# Bertaut's theorem: column lengths from the size coefficients of a diffraction peak

I want the link between the Fourier coefficients of a size-broadened peak and the lengths of the crystallite columns along the scattering vector. I derive it for a general set of convex grains and then evaluate it for spherical gold grains.

## Premises and conventions

1. Scattering is kinematic, and the intensities of different grains add.
2. Each grain is convex, bounded and free of strain and lattice faults. All grains have the same lattice.
3. I look at one reflection with reciprocal-lattice vector $\mathbf g$, in the convention without $2\pi$: the phase of a point $\mathbf r$ is $2\pi\,\mathbf g\cdot\mathbf r$. The unit vector along $\mathbf g$ is $\mathbf n$, and $z=\mathbf n\cdot\mathbf r$.
4. Close to the reflection the scattering vector is $\mathbf g+\boldsymbol\sigma$. I treat the structure factor as constant across the peak, replace the sum over unit cells by an integral over the grain, and let the resulting single-peak profile extend over all $\boldsymbol\sigma$.
5. The orientation density is constant over the small range of tilts that feeds the peak, and it is the same for every grain shape. I replace the spherical patch swept in reciprocal space by its tangent plane. The profile at $s=\mathbf n\cdot\boldsymbol\sigma$ then collects intensity over all $\boldsymbol\sigma_\perp$ perpendicular to $\mathbf n$.
6. The profile is free of instrumental broadening and background.

A column is the segment that a line parallel to $\mathbf n$ cuts from a grain. Convexity gives one segment per line. Let $S$ be the summed projected area of the grains on planes normal to their $\mathbf n$. I define $p(\ell)$ so that $S\,p(\ell)\,d\ell$ is the area occupied by columns of length between $\ell$ and $\ell+d\ell$. Since columns have equal cross-sections, $p$ is their number distribution, with

$$\int_0^\infty p(\ell)\,d\ell=1,\qquad \langle L\rangle=\int_0^\infty \ell\,p(\ell)\,d\ell .$$

I take $p$ to be an ordinary integrable density. Bounded grains make $\langle L\rangle$ and $\langle L^2\rangle$ finite.

## Step 1: the peak is a sum over columns

At a lattice point $\mathbf g\cdot\mathbf r$ is an integer, so the factor $e^{2\pi i\mathbf g\cdot\mathbf r}$ equals 1. Up to a constant, the amplitude of one grain is

$$\Phi(\boldsymbol\sigma)=\int_{\rm grain}e^{2\pi i\boldsymbol\sigma\cdot\mathbf r}\,d^3r
=\int d^2r_\perp\,e^{2\pi i\boldsymbol\sigma_\perp\cdot\mathbf r_\perp}\,c(\mathbf r_\perp,s),$$

$$c(\mathbf r_\perp,s)=\int_{\rm column}e^{2\pi i s z}\,dz .$$

At fixed $s$, $\Phi$ is the two-dimensional Fourier transform of $c$. Plancherel's theorem, which has no prefactor in this convention, gives

$$\int|\Phi|^2\,d^2\sigma_\perp=\int|c(\mathbf r_\perp,s)|^2\,d^2r_\perp .$$

The interference between different columns has dropped out. I write $K$ for the common intensity factor and sum over grains:

$$I(s)=KS\int_0^\infty p(\ell)\left(\frac{\sin\pi s\ell}{\pi s}\right)^2d\ell .$$

Here I used $|c|^2=|\int_0^\ell e^{2\pi isz}dz|^2$. The position of the column's lower end changes the phase of $c$ but not its modulus.

## Step 2: the Fourier coefficient

For one column, direct integration gives

$$\int_{-\ell}^{\ell}(\ell-|L|)\cos(2\pi sL)\,dL
=\frac{1-\cos2\pi s\ell}{2\pi^2s^2}
=\left(\frac{\sin\pi s\ell}{\pi s}\right)^2 .$$

I insert this in $I(s)$ and exchange the integrals. The exchange is allowed by Fubini's theorem, because the absolute integrand is bounded by $(\ell-|L|)p(\ell)$, whose double integral is $\langle L^2\rangle$. The result is

$$I(s)=KS\langle L\rangle\int_{-\infty}^{\infty}A(L)\cos(2\pi sL)\,dL,$$

$$A(L)=\frac1{\langle L\rangle}\int_{|L|}^{\infty}(\ell-|L|)\,p(\ell)\,d\ell .$$

At $L=0$ the integral equals $\langle L\rangle$, so $A(0)=1$.

This $A$ is what the measured profile delivers. It is continuous and integrable. The profile is non-negative, and $\int_{-\infty}^{\infty}(\sin\pi s\ell/\pi s)^2ds=\ell$ makes its area $KS\langle L\rangle$, which is finite. Fourier inversion therefore holds at every $L$:

$$A(L)=\frac{\int_{-\infty}^{\infty}I(s)\cos(2\pi sL)\,ds}{\int_{-\infty}^{\infty}I(s)\,ds}.$$

The factors $K$ and $S$ cancel.

## Step 3: two derivatives

From here I take $L\ge0$. Let

$$P(L)=\int_L^\infty p(\ell)\,d\ell$$

be the fraction of columns longer than $L$. I write $\ell-L=\int_L^\ell du$ and exchange the order of the non-negative integrals:

$$A(L)=\frac1{\langle L\rangle}\int_L^\infty du\int_u^\infty p(\ell)\,d\ell
=\frac1{\langle L\rangle}\int_L^\infty P(u)\,du .$$

Since $p$ is an integrable density, $P$ is continuous. The fundamental theorem of calculus gives

$$A'(L)=-\frac{P(L)}{\langle L\rangle}\qquad(L>0).$$

At the origin I take the right-hand derivative, because $A$ is even and has a corner there. With $P(0)=1$,

$$\boxed{-A'(0^+)=\frac1{\langle L\rangle}}$$

At each $L>0$ where $p$ is continuous, $P'(L)=-p(L)$, and a second differentiation gives

$$\boxed{A''(L)=\frac{p(L)}{\langle L\rangle}}$$

This is Bertaut's theorem. The initial slope supplies the mean column length, and the curvature multiplied by that mean supplies the distribution.

One consequence matters when the coefficients are sampled at a finite step $\delta>0$. Because $P\le1$,

$$1-A(\delta)=\frac1{\langle L\rangle}\int_0^\delta P(u)\,du\le\frac{\delta}{\langle L\rangle},
\qquad\text{so}\qquad \frac{\delta}{1-A(\delta)}\ge\langle L\rangle .$$

The secant through the first sampled coefficient cannot underestimate the mean.

## Step 4: equal spheres

Let every grain be a sphere of diameter $D$. A line at distance $\rho$ from the centre cuts a column of length $\ell=\sqrt{D^2-4\rho^2}$. This exceeds $L$ when $\rho^2<(D^2-L^2)/4$. Dividing the area of that disc by the projected area $\pi D^2/4$ gives, for $0\le L\le D$,

$$P(L)=1-\frac{L^2}{D^2},\qquad p(L)=\frac{2L}{D^2},\qquad \langle L\rangle=\int_0^D\frac{2\ell^2}{D^2}\,d\ell=\frac{2D}{3}.$$

For $L>D$ both $P$ and $p$ vanish. Step 3 then gives

$$A(L)=\frac{3}{2D}\int_L^D\left(1-\frac{u^2}{D^2}\right)du
=1-\frac{3L}{2D}+\frac{L^3}{2D^3}\qquad(0\le L\le D).$$

As a check that does not use columns, I compute the volume common to the sphere and its copy shifted by $L$. It consists of two equal caps:

$$\frac{2\int_{L/2}^{D/2}\pi\left(D^2/4-z^2\right)dz}{\pi D^3/6}
=1-\frac{3L}{2D}+\frac{L^3}{2D^3}.$$

The two results agree. Differentiating, I find $-A'(0^+)=3/(2D)=1/\langle L\rangle$ and, for $0<L<D$, $A''(L)=3L/D^3=p(L)/\langle L\rangle$, as the theorem demands.

For sampled data I replace the curvature by a second difference. The linear part of $A$ cancels, and $(L+\delta)^3-2L^3+(L-\delta)^3=6L\delta^2$. Hence

$$\frac{A(L+\delta)-2A(L)+A(L-\delta)}{\delta^2}=\frac{3L}{D^3}=A''(L)$$

whenever $L-\delta\ge0$ and $L+\delta\le D$. For equal spheres the second difference carries no step-size error within this range.

## Numerical illustration: gold spheres of 10 nm

I take spherical gold grains with diameter $D=$ 10 nm under the premises above. The normalised coefficient depends on the grain shape and size alone, so no material constant of gold enters. I sample $A$ at a step $\delta=$ 1 nm and ask for the column density at $L=$ 5 nm.

| $L$ (nm) | $A(L)$ |
|---:|---:|
| 1 | 0.8505 |
| 4 | 0.4320 |
| 5 | 0.3125 |
| 6 | 0.2080 |

The initial slope corresponds to $\langle L\rangle=2D/3=$ 6.667 nm. The secant through the first coefficient gives $\delta/(1-A(\delta))=$ 6.689 nm, which lies above the mean, as Step 3 requires.

The coefficient $A(L)$ is compared with its initial tangent $1-L/\langle L\rangle$ in the figure, for spheres of fixed diameter $D=$ 10 nm. The two agree at small $L$, and then $A(L)$ bends away above the tangent. The tangent reaches zero at the mean column length $\langle L\rangle=$ 6.67 nm, where $A(L)$ is still positive.

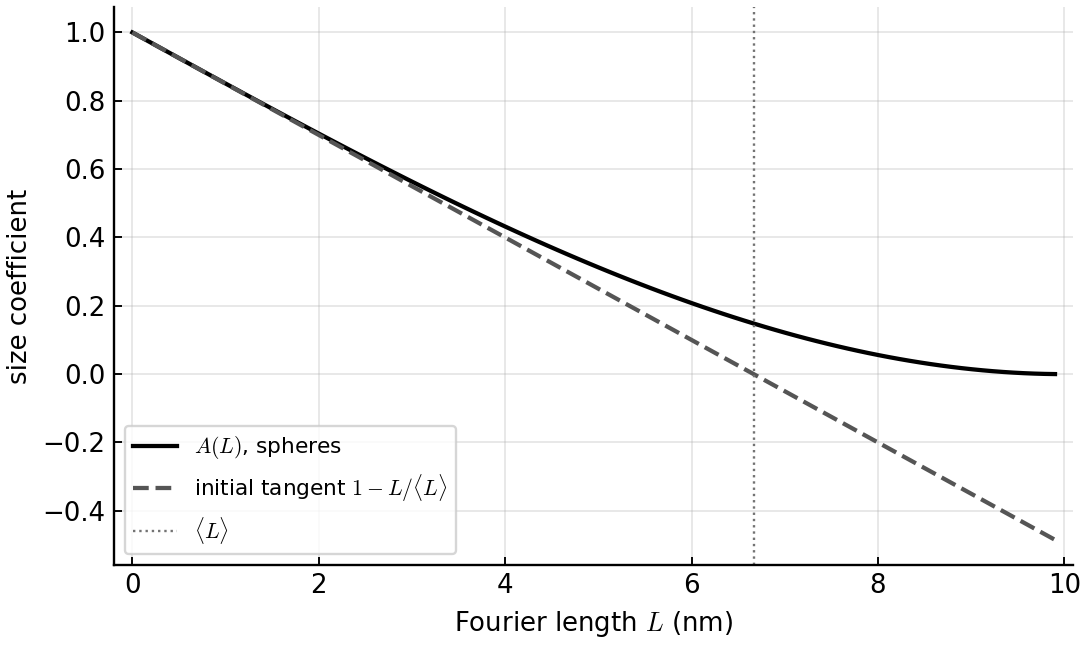

The last three rows give a second difference of 0.0150 nm$^{-2}$. Multiplying by $\langle L\rangle$ yields

$$p(L)=\langle L\rangle A''(L)=0.100\ \mathrm{nm^{-1}},$$

which equals the geometric value $2L/D^2$. The mean column length is thus two thirds of the grain diameter: reading the diameter from the initial slope requires the factor $3/2$, which gives back $D=$ 10.0 nm.